# Many-body translations and the degeneracy of the Laughlin state on a torus

## Magnetic translations

**Student:** At filling $p/q$, every level of electrons on a torus is said to be degenerate, whatever the interaction. But translations commute, and commuting symmetries force no degeneracy. Where is it supposed to come from?

**Lecturer:** In a magnetic field they do not commute. Take $N_e$ spin-polarized electrons of charge $-e$ and mass $\mu$ on an $L_x\times L_y$ rectangle with opposite edges identified. The field is $-B\hat{\mathbf z}$ with $B>0$, the gauge is $\mathbf A=(By,0)$, and the magnetic length is $\ell=\sqrt{\hbar/eB}$. The clean Hamiltonian is

$$H_0=\sum_j\frac{\boldsymbol\Pi_j^2}{2\mu}+\sum_{i<j}V(\mathbf r_i-\mathbf r_j),$$

with $V$ even and periodic on the torus. For each electron define the kinetic momentum $\boldsymbol\Pi$ and a second vector $\mathbf K$:

$$\boldsymbol\Pi=\Big(-i\hbar\partial_x+\frac{\hbar y}{\ell^2},\,-i\hbar\partial_y\Big),\qquad \mathbf K=\Big(-i\hbar\partial_x,\,-i\hbar\partial_y+\frac{\hbar x}{\ell^2}\Big).$$

Differentiation gives, for $\alpha,\beta\in\{x,y\}$,

$$[\Pi_x,\Pi_y]=\frac{i\hbar^2}{\ell^2},\qquad [K_x,K_y]=-\frac{i\hbar^2}{\ell^2},\qquad [\Pi_\alpha,K_\beta]=0. \tag{1}$$

So the kinetic energy commutes with the magnetic translation $t(\mathbf a)=e^{i\mathbf a\cdot\mathbf K/\hbar}$, which acts as

$$t(\mathbf a)\psi(\mathbf r)=e^{ia_y(x+a_x/2)/\ell^2}\,\psi(\mathbf r+\mathbf a).$$

Applying two of them in both orders gives

$$t(\mathbf a)\,t(\mathbf a')=e^{i(a_xa'_y-a_ya'_x)/\ell^2}\,t(\mathbf a')\,t(\mathbf a). \tag{2}$$

**Student:** Then how can I impose periodicity in both directions at once?

**Lecturer:** You can when the translations by the two periods $\mathbf L_x=L_x\hat{\mathbf x}$ and $\mathbf L_y=L_y\hat{\mathbf y}$ commute. By (2) that requires $L_xL_y=2\pi\ell^2N_\phi$ with integer $N_\phi$, the number of flux quanta. We then demand, for every electron $j$,

$$t_j(\mathbf L_\alpha)\Psi=e^{i\theta_\alpha}\Psi, \tag{3}$$

with two twist angles $\theta_x,\theta_y$. Write $N_e=pN$ and $N_\phi=qN$ with $p,q$ coprime, so that the filling is $p/q$.

## Centre-of-mass translations

**Student:** Moving a single electron by an arbitrary vector changes the interaction energy.

**Lecturer:** So move them all. The operator $T(\mathbf a)=\prod_jt_j(\mathbf a)$ leaves every $\mathbf r_i-\mathbf r_j$ unchanged and commutes with $H_0$.

**Student:** That is a continuous symmetry. Why doesn't it give infinitely many degenerate states?

**Lecturer:** Because it changes the boundary conditions. Commute $t_j(\mathbf L_\alpha)$ through $T(\mathbf a)$ with (2). The state $T(\mathbf a)\Psi$ has the twists

$$\theta_x+\frac{L_xa_y}{\ell^2},\qquad \theta_y-\frac{L_ya_x}{\ell^2}. \tag{4}$$

This has two consequences. The spectrum of $H_0$ is independent of the twists, since any two pairs of twists are connected by a unitary $T(\mathbf a)$. And the twists are preserved modulo $2\pi$ when each $a_\alpha$ is a multiple of $L_\alpha/N_\phi$. The symmetries at fixed twists are therefore generated by $T_\alpha=T(\mathbf L_\alpha/N_\phi)$. Each electron contributes the phase $L_xL_y/(N_\phi^2\ell^2)=2\pi/N_\phi$ to (2), so

$$T_xT_y=e^{2\pi iN_e/N_\phi}\,T_yT_x=e^{2\pi ip/q}\,T_yT_x. \tag{5}$$

Diagonalize $T_x$ within one energy level. By (5), $T_y$ maps the eigenspace with eigenvalue $\lambda$ one-to-one onto the eigenspace with eigenvalue $\lambda e^{2\pi ip/q}$. Because $p$ and $q$ are coprime, the eigenvalue first returns to $\lambda$ after $q$ steps. The level thus splits into groups of $q$ orthogonal subspaces of equal dimension: **the degeneracy of every level is a multiple of $q$.**

## Relative translations

**Student:** With $N_\phi^2$ allowed displacements, a factor $q$ seems a poor return. What does the rest of the symmetry do?

**Lecturer:** It supplies quantum numbers. Move electron 1 by $p\mathbf L_\alpha$, then move all electrons back by $p\mathbf L_\alpha/N_e$. The centre of mass stays where it was, so this is a relative translation:

$$R_\alpha=t_1(p\mathbf L_\alpha)\,T(-p\mathbf L_\alpha/N_e)=e^{ip\theta_\alpha}\,T_\alpha^{-q}. \tag{6}$$

The second form follows from (3) and $p/N_e=q/N_\phi$. It shows that the choice of electron 1 is immaterial.

**Student:** Why $p$ periods rather than one?

**Lecturer:** With one period the backward step would be $L_\alpha/N_e=(q/p)L_\alpha/N_\phi$. For $p>1$ that is not a multiple of $L_\alpha/N_\phi$, and by (4) it would change the twists.

By (5), $T_x^q$ and $T_y^q$ commute with both $T_x$ and $T_y$. Hence $R_x$ and $R_y$ commute with each other, with $T_x$ and $T_y$, and with $H_0$. Also $T_\alpha^{N_\phi}=T(\mathbf L_\alpha)=e^{iN_e\theta_\alpha}$, so

$$R_\alpha^N=e^{iN_e\theta_\alpha}\,T_\alpha^{-N_\phi}=1.$$

We may therefore write the eigenvalues as

$$R_\alpha=e^{-ik_\alpha L_\alpha/N},\qquad k_\alpha=\frac{2\pi n_\alpha}{L_\alpha},\qquad n_\alpha=0,\dots,N-1.$$

These points form an $N\times N$ Brillouin zone. The $q$ partners generated by $T_y$ share one $\mathbf k$.

**Student:** You have named a label $\mathbf k$. That doesn't make it a wave vector.

**Lecturer:** Test it with the density wave $\rho_{\mathbf Q}=\sum_je^{i\mathbf Q\cdot\mathbf r_j}$, where each $Q_\alpha$ is a multiple of $2\pi/L_\alpha$. Shifting all coordinates gives $T(\mathbf a)\rho_{\mathbf Q}=e^{i\mathbf Q\cdot\mathbf a}\rho_{\mathbf Q}T(\mathbf a)$. With $\mathbf a=-\mathbf L_\alpha/N$ this becomes

$$R_\alpha\,\rho_{\mathbf Q}=e^{-iQ_\alpha L_\alpha/N}\rho_{\mathbf Q}\,R_\alpha. \tag{7}$$

So $\rho_{\mathbf Q}$ takes $\mathbf k$ to $\mathbf k+\mathbf Q$, modulo $2\pi N/L_\alpha$ in each direction.

## The Laughlin multiplet

**Student:** At filling $1/m$ your theorem allows degeneracy $m$, $2m$, $3m$ and so on. Why should the Laughlin state have $m$?

**Lecturer:** That needs a definite Hamiltonian. Take $p=1$, $q=m$ odd, and $N_e=N\ge2$. Replace $V$ by $P_LVP_L$, where $P_L$ projects every electron on the lowest Landau level. By (1), $P_L$ commutes with all magnetic translations, so the results above still hold. Measure energy from the kinetic energy of that level. As a premise, the interaction is nonnegative and annihilates precisely those states of the level that have a zero of order at least $m$ whenever two electrons meet.

**Student:** Is there such an interaction?

**Lecturer:** For $m=3$ take $V=g\nabla^2\delta(\mathbf r)$ with $g>0$. Since $\Psi$ vanishes at contact, the energy of a pair is $2g$ times the integral of $|\nabla_{\mathbf r}\Psi|^2$ at zero separation $\mathbf r$. It vanishes when the term linear in the separation is absent. Antisymmetry excludes even powers, so the zero is then at least cubic.

Now find all states of zero energy. By (1), $\Pi_x+i\Pi_y$ is the lowering operator of the cyclotron oscillator. The states that it annihilates for every electron are

$$\Psi=f(w_1,\dots,w_N)\,e^{-\sum_jy_j^2/2\ell^2},\qquad w_j=\frac{x_j+iy_j}{L_x},$$

with $f$ entire. Put $\tau=iL_y/L_x$. Inserting $\Psi$ in (3) and using $L_xL_y=2\pi\ell^2N_\phi$ gives, in each variable,

$$f(w_j+1)=e^{i\theta_x}f(w_j),\qquad f(w_j+\tau)=e^{i\theta_y}e^{-i\pi N_\phi(2w_j+\tau)}f(w_j). \tag{8}$$

To supply the zeros we use the odd Jacobi theta function, normalized as

$$\vartheta(w)=\sum_{n=-\infty}^{\infty}(-1)^ne^{i\pi\tau(n+1/2)^2+2\pi i(n+1/2)w}.$$

Its zeros are simple and lie on the lattice generated by $1$ and $\tau$. The series gives $\vartheta(w+1)=-\vartheta(w)$ and, after a shift of $n$, $\vartheta(w+\tau)=-e^{-i\pi(2w+\tau)}\vartheta(w)$. By (8) the contact zeros of $f$ repeat on the same lattice, so

$$f=G\,\prod_{i<j}\vartheta(w_i-w_j)^m$$

with $G$ entire. Let $W=\sum_jw_j$. Under $w_j\to w_j+1$ the product gains the sign $(-1)^{m(N-1)}$. Under $w_j\to w_j+\tau$ it gains the same sign times

$$\exp\big[-i\pi m\big(2Nw_j-2W+(N-1)\tau\big)\big].$$

Divide (8) by these factors, use $N_\phi=mN$, and define $\varphi_\alpha=\theta_\alpha+\pi m(N-1)$. The two shifts then act on $G$ as

$$G\to e^{i\varphi_x}G,\qquad G\to e^{i\varphi_y}e^{-i\pi m(2W+\tau)}G. \tag{9}$$

**Student:** Now you will assume that $G$ depends on $W$ alone, and you may lose solutions that way.

**Lecturer:** It follows from (9). The multipliers are the same for every electron and involve the coordinates through $W$ alone. Replace $w_i,w_j$ by $w_i+\zeta,\,w_j-\zeta$. When $\zeta$ advances by $1$ or by $\tau$, the multipliers from the two electrons cancel. So $G$ is an entire, doubly periodic function of $\zeta$, and by Liouville's theorem it is constant. This holds for every pair, so $G=G(W)$.

Put $\eta=\varphi_x/2\pi$. The first condition in (9) gives the Fourier series $G=\sum_nc_ne^{2\pi i(n+\eta)W}$. Comparing coefficients in the second gives

$$c_{n+m}=c_n\,e^{-i\varphi_y}e^{i\pi\tau(2n+2\eta+m)}.$$

The coefficients $c_0,\dots,c_{m-1}$ are free and fix all the others. The solutions are the $m$ centre-of-mass theta functions

$$G_s(W)=\sum_{n\equiv s\ (\mathrm{mod}\ m)}\exp\Big[\frac{i\pi\tau}{m}(n+\eta)^2+i(n+\eta)\Big(2\pi W-\frac{\varphi_y}{m}\Big)\Big], \tag{10}$$

with $s=0,\dots,m-1$. They converge because $i\tau$ is negative. The corresponding states $\Psi_s$ are antisymmetric because $m$ is odd. **The Laughlin ground state is $m$-fold degenerate.** The lowest Landau level has finitely many states, and the others cost at least the cyclotron energy, so a gap $\Delta>0$ separates this multiplet from the rest of the spectrum.

**Student:** Are these the partners that (5) predicted?

**Lecturer:** Yes. Both $T_x$ and $T_y$ leave the differences $w_i-w_j$ alone. The operator $T_x$ sends $G(W)$ to $G(W+1/m)$. The operator $T_y$, with its phase factor and the shift of the Gaussian, sends $G(W)$ to $e^{2\pi iW+i\pi\tau/m}G(W+\tau/m)$. In (10) the latter completes the square $(n+1+\eta)^2$, so

$$T_x\Psi_s=e^{2\pi i(s+\eta)/m}\,\Psi_s,\qquad T_y\Psi_s=e^{i\varphi_y/m}\,\Psi_{s+1}, \tag{11}$$

with $s$ taken modulo $m$. The states are orthogonal, since their $T_x$ eigenvalues differ, and have equal norms, since $T_y$ is unitary. By (6), all of them have $R_x=R_y=(-1)^{N-1}$.

## Chern number and Hall conductance

**Student:** A Hall conductance computed from twists is a Chern number, and that is an integer. How can it give $1/m$?

**Lecturer:** The integer belongs to the whole multiplet. Take as premises that its $m$ states are equally occupied and that the electric field is weak enough for first-order adiabatic theory to apply across the gap.

Normalize the states and put

$$u_s=e^{-i\boldsymbol\kappa\cdot\sum_j\mathbf r_j}\,\Psi_s,\qquad \kappa_\alpha=\theta_\alpha/L_\alpha.$$

These obey untwisted boundary conditions, and their Hamiltonian $H(\theta)$ has $\boldsymbol\Pi+\hbar\boldsymbol\kappa$ in place of $\boldsymbol\Pi$. A twist is thus a uniform vector potential $\hbar\boldsymbol\kappa/e$. Write $\partial_1,\partial_2$ for derivatives with respect to $\theta_x,\theta_y$. The field $\mathcal E_y$ is minus the time derivative of the vector potential, and the current density is minus the derivative of $H$ with respect to that potential, per unit area:

$$\dot\theta_y=-\frac{e\mathcal E_yL_y}{\hbar},\qquad j_x=-\frac{e}{\hbar L_y}\langle\partial_1H\rangle.$$

To first order in $\dot\theta_y$, an eigenstate $u_s$ acquires the amplitude $i\hbar\dot\theta_y\langle n|\partial_2u_s\rangle/(E_n-E_s)$ on each eigenstate $n$ outside the multiplet. Differentiating the eigenvalue equation gives $\langle u_s|\partial_1H|n\rangle=(E_s-E_n)\langle\partial_1u_s|n\rangle$. The energy denominators cancel, leaving

$$\langle\partial_1H\rangle_s=\partial_1E_s+2\hbar\dot\theta_y\,\mathrm{Im}\sum_n\langle\partial_1u_s|n\rangle\langle n|\partial_2u_s\rangle.$$

Now sum over $s$. We may extend the sum over $n$ to the multiplet itself: the added terms form, up to sign, the trace of a product of two anti-Hermitian matrices, which is real. Completeness then gives

$$j_x=-\frac{e}{m\hbar L_y}\,\partial_1\sum_sE_s+\frac{e^2}{\hbar}\,\frac{\Omega}{m}\,\mathcal E_y,$$

$$\Omega=2\,\mathrm{Im}\sum_s\langle\partial_1u_s|\partial_2u_s\rangle=\partial_1\mathcal A_2-\partial_2\mathcal A_1,\qquad \mathcal A_{1,2}=\mathrm{Im}\sum_s\langle u_s|\partial_{1,2}u_s\rangle.$$

Average over both twists from $0$ to $2\pi$. The first term drops out because the spectrum is periodic in $\theta_x$. With $j_x=\sigma_{xy}\mathcal E_y$,

$$\sigma_{xy}=\frac{e^2}{h}\,\frac{C}{m},\qquad C=\frac1{2\pi}\int\Omega\,d\theta_x\,d\theta_y. \tag{12}$$

For a multiplet that is separated by a gap at all twists, $C$ is an integer by Chern's theorem.

**Student:** You still have to show that this integer is 1.

**Lecturer:** By Stokes' theorem we need to compare $\mathcal A$ on opposite edges of the square of twists. Raising a twist by $2\pi$ multiplies the exponential in $u_s$ by a unitary factor that is independent of the twists and does not affect $\mathcal A$. The rest is read from (10).

Raising $\theta_x$ by $2\pi$ raises $\eta$ by 1 and turns $G_s$ into $G_{s+1}$. This permutes the states, so $\mathcal A_2$ is the same on those two edges. Raising $\theta_y$ by $2\pi$ multiplies $G_s$ by $e^{-2\pi i(s+\eta)/m}$. Since $\partial_1\eta=1/2\pi$, each state lowers $\mathcal A_1$ by $1/m$, and the $m$ states together lower it by 1. Therefore

$$C=\frac1{2\pi}\int_0^{2\pi}\big[\mathcal A_1(\theta_x,0)-\mathcal A_1(\theta_x,2\pi)\big]d\theta_x=1,\qquad \boxed{\sigma_{xy}=\frac{e^2}{mh}}. \tag{13}$$

**Student:** A given torus has one pair of twists. Why may I average?

**Lecturer:** In the clean system the average changes nothing. For any vector $\boldsymbol\kappa$ put $\mathbf a=\ell^2(-\kappa_y,\kappa_x)$. The definitions give $\mathbf a\cdot\mathbf K-\hbar\boldsymbol\kappa\cdot\mathbf r=\mathbf a\cdot\boldsymbol\Pi$, and the two terms on the left commute because $\mathbf a\cdot\boldsymbol\kappa=0$. Hence

$$e^{-i\boldsymbol\kappa\cdot\mathbf r}\,t(\mathbf a)=e^{i\mathbf a\cdot\boldsymbol\Pi/\hbar}. \tag{14}$$

By (4), this $T(\mathbf a)$ carries zero twist to the twists $\theta_x,\theta_y$. So a basis of the multiplet is $e^{i(\theta_xX+\theta_yY)}u_s(0)$, with

$$X=\frac{\ell^2}{\hbar L_x}\sum_j\Pi_{jy},\qquad Y=-\frac{\ell^2}{\hbar L_y}\sum_j\Pi_{jx},\qquad [X,Y]=\frac{iN\ell^2}{L_xL_y}=\frac{i}{2\pi m}.$$

Because the commutator is a number, $\partial_1$ and $\partial_2$ bring down $iX$ and $iY$ up to additive imaginary numbers, which drop out of $\Omega$. Each state contributes $2\,\mathrm{Im}\langle XY\rangle=-i[X,Y]=1/(2\pi m)$. Thus $\Omega=1/2\pi$ at every twist, which gives $C=1$ a second time.

## A weak random potential

**Student:** All of this rests on translation symmetry. A random potential destroys it, so I expect a splitting as large as the potential.

**Lecturer:** We can bound the splitting. Take a square torus of side $L$ and any realization of a potential with Fourier coefficients $U_{\mathbf Q}$ and zero mean, projected like the interaction:

$$H=H_0+U,\qquad U=\sum_{\mathbf Q\ne0}U_{\mathbf Q}\,P_L\rho_{\mathbf Q}P_L.$$

Equation (14) with $\boldsymbol\kappa=\mathbf Q$ gives $e^{i\mathbf Q\cdot\mathbf r}=t(\mathbf a)e^{-i\mathbf a\cdot\boldsymbol\Pi/\hbar}$. In the oscillator ground state each component of $\boldsymbol\Pi$ has a Gaussian distribution of variance $\hbar^2/2\ell^2$, so the last factor averages to $e^{-Q^2\ell^2/4}$. Since $t(\mathbf a)$ is unitary, the operator norm obeys

$$\|P_L\rho_{\mathbf Q}P_L\|\le N\,e^{-Q^2\ell^2/4}. \tag{15}$$

By *weak* I mean that there is an energy $v$ with

$$N\sum_{\mathbf Q}|U_{\mathbf Q}|\le v<\frac{\Delta}{4}. \tag{16}$$

Then $\|U\|\le v$, and by Weyl's inequality no level moves by more than $v$. The lowest $m$ levels lie between $-v$ and $v$, and a gap of at least $\Delta-2v$ remains above them.

**Student:** That bounds the splitting by $2v$, which is what I expected.

**Lecturer:** We have not used the selection rule yet. Let $P$ project on the clean multiplet, and put $\bar P=1-P$ and $\mathcal G=\bar P/(E-H_0)$. Eliminate the $\bar P$ component from the Schrödinger equation. Each of the lowest $m$ energies $E$ is then an eigenvalue of the $m\times m$ matrix

$$H_{\rm eff}(E)=PUP+PU\bar P\,(E-\bar PH\bar P)^{-1}\bar PUP=\sum_{n\ge1}PU(\mathcal GU)^{n-1}P.$$

For $|E|\le v$ we have $\|\mathcal G\|\le4/(3\Delta)$, so the series converges. Expand each $U$ in Fourier components. A term of order $n$ carries wave vectors $\mathbf Q_1,\dots,\mathbf Q_n$, and $\mathcal G$ commutes with the translations. There are two cases.

If the wave vectors sum to zero, the term commutes with $T_x$ and $T_y$. By (11), commuting with $T_x$ makes it diagonal, and commuting with $T_y$ makes its diagonal entries equal. It shifts all $m$ eigenvalues alike.

If the sum is not zero, (7) says that the term changes $\mathbf k$ by that sum. All states of the multiplet have the same $\mathbf k$, so the term vanishes unless both components of the sum are multiples of

$$Q_*=\frac{2\pi N}{L}=\frac{L}{m\ell^2},$$

where I used $L^2=2\pi\ell^2mN$. Every term that can split the multiplet therefore has $\sum_iQ_i\ge Q_*$, with $Q_i=|\mathbf Q_i|$.

**Student:** At first order, (15) then gives a factor $e^{-L^2/4m^2\ell^2}$ or less. But high orders can build up $Q_*$ from many small steps and escape that Gaussian.

**Lecturer:** They can, so we bound all orders together. For any $b>0$, each splitting term satisfies

$$1\le e^{-b\ell Q_*}\prod_ie^{b\ell Q_i}.$$

Multiply the bound on its norm by the right-hand side. Each Fourier component then carries the factor $e^{b\ell Q-Q^2\ell^2/4}$, whose maximum is $e^{b^2}$, reached at $Q\ell=2b$. After summing over wave vectors, each $U$ contributes at most $ve^{b^2}$. Choose

$$b=\sqrt{\ln\frac{\Delta}{4v}},$$

which is positive by (16) and makes $ve^{b^2}=\Delta/4$. The sum $D(E)$ of all splitting terms obeys

$$\|D\|\le e^{-b\ell Q_*}\sum_{n\ge1}\Big(\frac\Delta4\Big)^n\Big(\frac4{3\Delta}\Big)^{n-1}=\frac{3\Delta}{8}\,e^{-bL/m\ell}.$$

**Student:** That controls the eigenvalues at one value of $E$. The true levels each have their own $E$.

**Lecturer:** The derivative $dH_{\rm eff}/dE=-PU\bar P(E-\bar PH\bar P)^{-2}\bar PUP$ is negative semidefinite. So the largest eigenvalue $\lambda_+(E)$ of $H_{\rm eff}$ cannot increase with $E$. Let $\lambda_-(E)$ be the smallest eigenvalue, and let $E_+$ and $E_-$ be the highest and lowest true levels of the multiplet. Then

$$E_+\le\lambda_+(E_+)\le\lambda_+(E_-),\qquad E_-\ge\lambda_-(E_-).$$

Subtracting gives $E_+-E_-\le2\|D(E_-)\|$. The splitting $\delta=E_+-E_-$ thus satisfies, at every twist,

$$\boxed{\delta\le\frac{3\Delta}{4}\exp\Big(-\frac{L}{m\ell}\sqrt{\ln\frac{\Delta}{4v}}\Big)}. \tag{17}$$

At fixed $\Delta$ and $v$ it is exponentially small in $L/\ell$.

**Student:** But $v$ contains $N$. Can I send $L$ to infinity with the potential's amplitude fixed?

**Lecturer:** Not within this proof. Premise (16) limits the potential energy of all the electrons together, so at fixed amplitude and gap it covers a finite range of sizes.

Within that range the conductance is unchanged too. Replace $U$ by $\epsilon U$ and raise $\epsilon$ from 0 to 1. The gap stays above $\Delta/2$ at all twists, so $C$ varies continuously. Being an integer, it stays equal to 1. Equation (12) did not use translation symmetry, so the twist-averaged $\sigma_{xy}$ remains $e^2/(mh)$.

**Student:** Suppose the lowest level is now nondegenerate at all twists. It has an integer Chern number of its own, and the fraction is gone.

**Lecturer:** A system confined adiabatically to that level would have an integer average response. We derived (12) for equal occupation of all $m$ states. The equal mixture is unchanged by any unitary evolution within the multiplet, and at temperature $T$ the Boltzmann weights of its states differ by a factor of at most $e^{\delta/k_BT}$, which (17) controls.

## Numbers at filling 1/3

**Student:** Then show me how far (17) improves on my estimate $2v$.

**Lecturer:** Take a model with $m=3$ at $B$ = 10 T, so that $\ell$ = 8.11 nm. Assume that the interaction strength is set at each size to give a gap $\Delta$ = 5 meV, with $\mu$ small enough for the cyclotron energy $\hbar eB/\mu$ to exceed this value. Assume a potential made of 10 cosines with random phases and random nonzero allowed wave vectors, each of amplitude 0.0001 meV. Then we may take $v$ as $N$ times the number of cosines times their amplitude, and (16) holds for $N$ below 1250. For every realization, (17) gives these bounds:

| $N$ | $N_\phi$ | $L/\ell$ | $2v$ (meV) | $b$ | Bound on $\delta$ (meV) |
|---|---|---|---|---|---|
| 25 | 75 | 21.7 | 0.050 | 1.98 | 2.3 × 10⁻⁶ |
| 100 | 300 | 43.4 | 0.20 | 1.59 | 3.8 × 10⁻¹⁰ |
| 400 | 1200 | 86.8 | 0.80 | 1.07 | 1.4 × 10⁻¹³ |

Your estimate grows from row to row, while the bound (17) falls. In the middle row the torus has side 352 nm, and the splitting is at most 1.9 × 10⁻⁹ times $2v$. The three levels lie at least 4.8 meV below all the others. At $T$ = 0.02 K the ratio of any two of their Boltzmann weights differs from 1 by at most 2.2 × 10⁻⁷. Equally occupied, they carry total Chern number 1 and the twist-averaged Hall conductance $\sigma_{xy}=e^2/(3h)$ = 1.29 × 10⁻⁵ S.

The bound (17) lies many orders of magnitude below your estimate $2v$ over most of the range that (16) allows, as you see when both are plotted against $N$ for $m=3$, $\Delta$ = 5 meV and the same 10 cosines of amplitude 0.0001 meV. It does not fall forever: it reaches its minimum of 1.2 × 10⁻¹³ meV near $N$ = 460, where $b=1$. Beyond that size the decrease of $b$ outweighs the growth of $L/\ell$, and the bound loses its advantage as $N$ approaches 1250, where $v$ reaches $\Delta/4$.

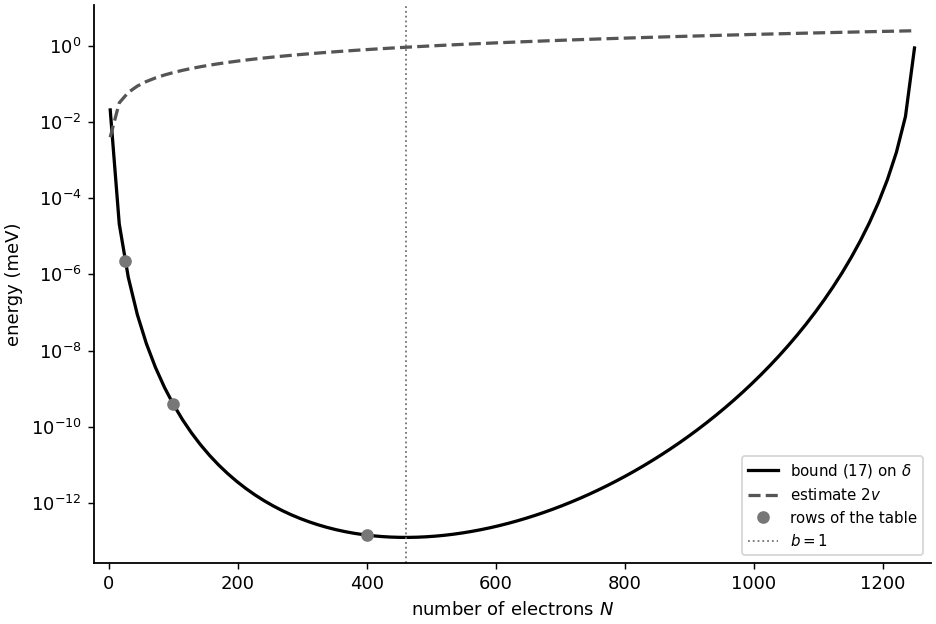

